# When is a set of Gaussian exponents complete?

**Result.** Fix $l$ and $m$, and take distinct exponents $a_k>0$. The functions $r^l e^{-a_k r^2}Y_{lm}$ span a dense subspace of the square-integrable functions of the form $f(r)Y_{lm}$ if and only if
$$\sum_k \frac{a_k}{1+a_k^2}=\infty .$$

## Conventions

Lengths are measured in a fixed length $L$, so $r$ and $a_k$ are pure numbers. The radial inner product is $\langle g,f\rangle=\int_0^\infty g^*f\,r^2dr$. Write $\varphi_a(r)=r^le^{-ar^2}$ and $p=l+\tfrac32$. "Complete" means that the finite linear combinations are dense.

Different $(l,m)$ are orthogonal. A basis for all of $L^2(\mathbb R^3)$ therefore has to meet the criterion for every $l$, with all $m$ included.

For $a>0$,
$$\frac{a}{1+a^2}\le\min(a,1/a)\le\frac{2a}{1+a^2},$$
so the sum diverges exactly when $\sum_k\min(a_k,1/a_k)$ does. Changing $L$ multiplies all exponents by one constant. This changes each $\min(a_k,1/a_k)$ by a bounded factor, so the criterion does not depend on $L$.

## Step 1: turn overlaps into an analytic function

For $g$ with $\|g\|=1$ define, for $x=\mathrm{Re}\,s>0$,
$$F(s)=\int_0^\infty g^*(r)\,r^{l+2}e^{-sr^2}dr ,\qquad F(a)=\langle g,\varphi_a\rangle .$$
The Cauchy–Schwarz inequality gives
$$|F(s)|\le\Big(\int_0^\infty r^{2l+2}e^{-2xr^2}dr\Big)^{1/2}=M(2x)^{-p/2},\qquad M=\sqrt{\Gamma(p)/2}.$$

With $t=r^2$, $F$ is the Laplace transform of $h(t)=\tfrac12 g^*(\sqrt t)\,t^{(l+1)/2}$, and it is analytic for $x>0$. If $F$ vanishes on an interval of the positive axis, it vanishes identically, and uniqueness of the Laplace transform gives $g=0$. Hence:

**(A)** The $\varphi_a$ with $a$ in any open interval of the positive axis are complete.

The bound on $F$ grows at the imaginary axis. Two regions avoid this growth:

- **Disc $|s-1|<1$.** Here $|s|^2<2x$, so $|s^pF(s)|\le M$. Put $w=s-1$. An exponent $a_k\le1$ sits at $w_k=a_k-1$, with $1-|w_k|=a_k$.
- **Half-plane $x>\tfrac12$.** Here $2x>1$, so $|F(s)|\le M$. Put $w=1-1/s$, which maps the region onto $|w|<1$. An exponent $a_k\ge1$ sits at $w_k=1-1/a_k$, with $1-|w_k|=1/a_k$.

## Step 2: divergence implies completeness

Let $G(w)$ be $s^pF$ in the first case and $F$ in the second. Suppose $g$ is orthogonal to $\varphi_{a_1},\dots,\varphi_{a_N}$, all in the chosen region. Then $G$ vanishes at $w_1,\dots,w_N$. Each factor
$$b_k(w)=\frac{w-w_k}{1-w_kw}$$
has modulus 1 on $|w|=1$. The maximum principle applied to $G/\prod_k b_k$ gives
$$|G(w)|\le M\prod_{k=1}^N|b_k(w)| .\tag{1}$$
For real $w$ in $(-1,1)$,
$$1-b_k^2=\frac{(1-w^2)(1-w_k^2)}{(1-w_kw)^2}\ge\frac{(1-w^2)(1-|w_k|)}{4}.\tag{2}$$
Since $\prod b_k^2\le\exp[-\sum(1-b_k^2)]$, the product tends to zero whenever $\sum(1-|w_k|)$ diverges.

If the sum in the criterion diverges, then $\sum a_k$ over $a_k\le1$ diverges, or $\sum1/a_k$ over $a_k\ge1$ does. Use the corresponding region. A $g$ orthogonal to every $\varphi_{a_k}$ would have $F=0$ on $0<a<2$ or on $a>\tfrac12$. This contradicts (A), because $\|g\|=1$. The set is complete.

## Step 3: convergence implies incompleteness

Let $\sum_k\min(a_k,1/a_k)<\infty$. Define
$$B(s)=\prod_{a_k\le1}\frac{s-a_k}{s+a_k}\prod_{a_k>1}\frac{a_k-s}{a_k+s}.$$
The factors differ from 1 by at most $2a_k/|s|$ and $2|s|/a_k$ respectively, so the product converges locally uniformly for $x>0$. It satisfies $|B|\le1$ and vanishes exactly at the $a_k$.

We now construct a function $g$ whose transform is
$$F(s)=\frac{B(s)}{(1+s)^{l+2}} .$$

1. On each vertical line, $\int|B/(1+s)|^2dy\le\pi/(1+x)\le\pi$. By the Paley–Wiener theorem, $B/(1+s)$ is the Laplace transform of some $h_0$ with $\int_0^\infty|h_0|^2dt\le\tfrac12$.
2. The kernel $t^le^{-t}/l!$ has transform $(1+s)^{-l-1}$. Its convolution with $h_0$, called $h$, therefore has transform $F$.
3. Cauchy–Schwarz gives $|h(t)|\le\|h_0\|\,t^{l+1/2}$. Hence $\int_0^1|h|^2t^{-l-1/2}dt\le\|h_0\|^2$.
4. The kernel has unit integral, so Young's inequality gives $\int_1^\infty|h|^2t^{-l-1/2}dt\le\|h_0\|^2$.
5. Set $g^*(r)=2h(r^2)/r^{l+1}$. Then $\|g\|^2=2\int_0^\infty|h|^2t^{-l-1/2}dt\le4\|h_0\|^2\le2$.

This $g$ is nonzero, square-integrable and orthogonal to every $\varphi_{a_k}$. The set is incomplete, which proves the criterion. The construction also bounds the distance from any $\varphi_a$ to the span:
$$\mathrm{dist}(\varphi_a)\ge\frac{|F(a)|}{\|g\|}\ge\frac{|B(a)|}{\sqrt2\,(1+a)^{l+2}} .\tag{3}$$

## Consequences for even-tempered sets

**Fixed ratio.** Let $a_k=\alpha\beta^k$ with $\beta>1$ and $k$ running over all integers. Then $\sum\min(a_k,1/a_k)$ consists of two convergent geometric series, apart from finitely many terms. The set is incomplete, even though it reaches both zero and infinity.

**Sequences of finite sets.** Let the $n$th set have ratio $\beta_n>1$. Call the sequence complete in the limit if the distance from every $f$ to the $n$th span tends to zero.

*$\beta_n\to1$ is necessary.* Otherwise $\beta_n\ge\beta_0>1$ for infinitely many $n$. Consider the two test exponents $1$ and $\sqrt{\beta_0}$, and put $\delta=\tfrac14\ln\beta_0$. On the logarithmic scale they lie $2\delta$ apart, while members of the set lie at least $4\delta$ apart. Both test exponents cannot be closer than $\delta$ to members: a shared member would put them less than $2\delta$ apart, and two different members would lie less than $4\delta$ apart. So one of them, $a$, is at least $\delta$ from all members. Since $|a-b|/(a+b)=\tanh(\tfrac12|\ln(a/b)|)$,
$$|B(a)|\ge\prod_{j=0}^\infty\tanh^2\frac{\delta+4j\delta}{2}>0 .$$
By (3), one of two fixed functions stays at a distance bounded away from zero for each such $n$.

*A fixed window is sufficient.* Let the sets run from $a_{\min}$ to $a_{\max}>a_{\min}$, both fixed, with $\beta_n\to1$. Choose $L$ so that $a_{\max}=1$. The number of exponents grows without bound, and by (2) each factor $b_k^2$ is at most $1-(1-w^2)a_{\min}/4$. The product in (1) tends to zero for every $a$ in $(0,2)$. The distance from $\varphi_a$ to the span is the largest $|\langle g,\varphi_a\rangle|$ over unit $g$ orthogonal to the span, so it tends to zero too. By (A) the sequence is complete in the limit. Completeness thus requires neither $a_{\min}\to0$ nor $a_{\max}\to\infty$.

## Exponents $1/k$

For $a_k=1/k$,
$$\sum_{k=1}^\infty\frac{a_k}{1+a_k^2}=\sum_{k=1}^\infty\frac{k}{k^2+1}\ge\sum_{k=1}^\infty\frac1{2k}=\infty ,$$
so the set is complete for every $l$. Bound (1) also gives a rate. For $a=\tfrac23$ the product over $k\le N$ is $1/(4N^2-1)$, and with $\|\varphi_a\|=M(2a)^{-p/2}$,
$$\frac{\mathrm{dist}(\varphi_{2/3})}{\|\varphi_{2/3}\|}\le\frac{3^{p/2}}{4N^2-1}.$$

## Numerical illustration: a Rydberg state of a shallow donor

Take a model donor in a semiconductor with an isotropic effective mass and a screened Coulomb potential proportional to $-1/r$. Its assumed effective Bohr radius is $a_d=$ 3 nm, and the assumed length unit is $L=$ 9 nm. The physical exponents are $1/(kL^2)$.

The envelope state with $n=3$, $l=2$ has, in units of $L$, the radial part
$$f(r)=r^2e^{-\kappa r},\qquad \kappa=\frac{L}{3a_d},$$
with $\kappa=$ 1.00. Put $S_{jk}=\langle\varphi_{1/j},\varphi_{1/k}\rangle=\Gamma(\tfrac72)/[2(1/j+1/k)^{7/2}]$ and $v_k=\langle\varphi_{1/k},f\rangle$. Orthogonal projection onto the first $N$ Gaussians leaves the relative error
$$\varepsilon_N=\sqrt{1-\frac{v^{T}S^{-1}v}{\|f\|^2}},\qquad \|f\|^2=\frac{6!}{(2\kappa)^7}.$$

| $N$ | smallest exponent | $\varepsilon_N$ |
|---|---|---|
| 1 | $1$ | 0.941 |
| 2 | $1/2$ | 0.758 |
| 4 | $1/4$ | 0.328 |
| 6 | $1/6$ | 0.102 |

The error falls at each step of the table, and the criterion guarantees $\varepsilon_N\to0$ as $N\to\infty$.

The exact radial part $f$ is compared with its orthogonal projections onto the first 2, 4 and 6 Gaussians, at fixed $\kappa=$ 1.00. All curves are multiplied by $r$, so that the integrated squared difference from the exact curve is $\varepsilon_N^2\|f\|^2$. The projection with $N=2$ misses most of the outer part of the state, and the added smaller exponents let the projections follow $f$ farther out.

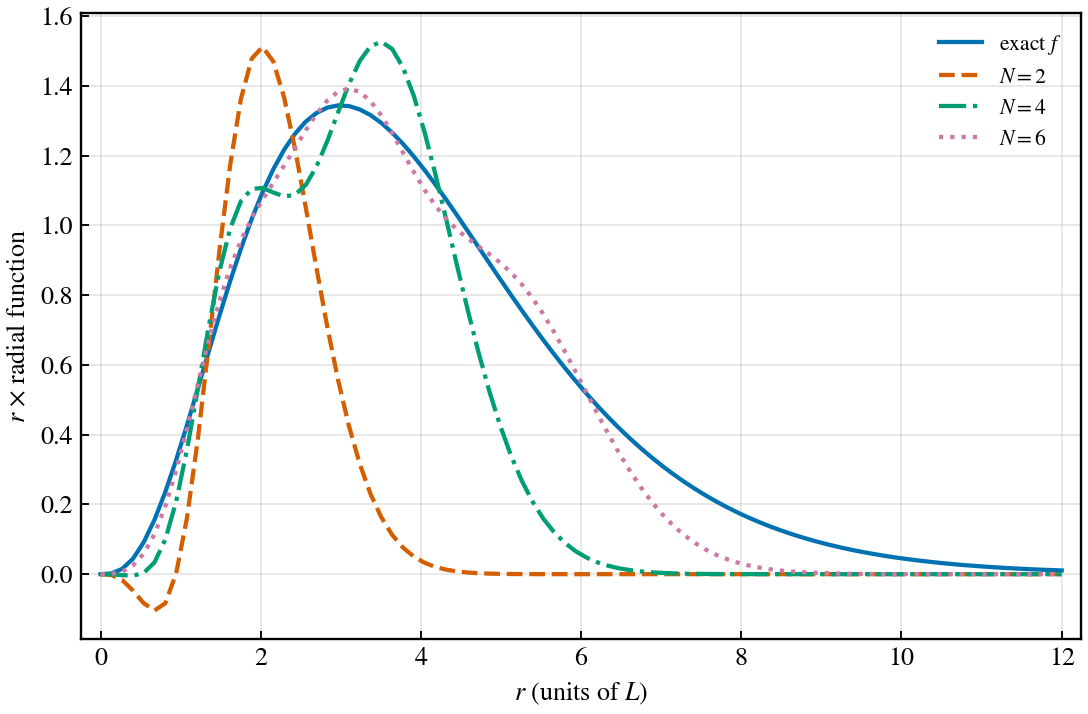

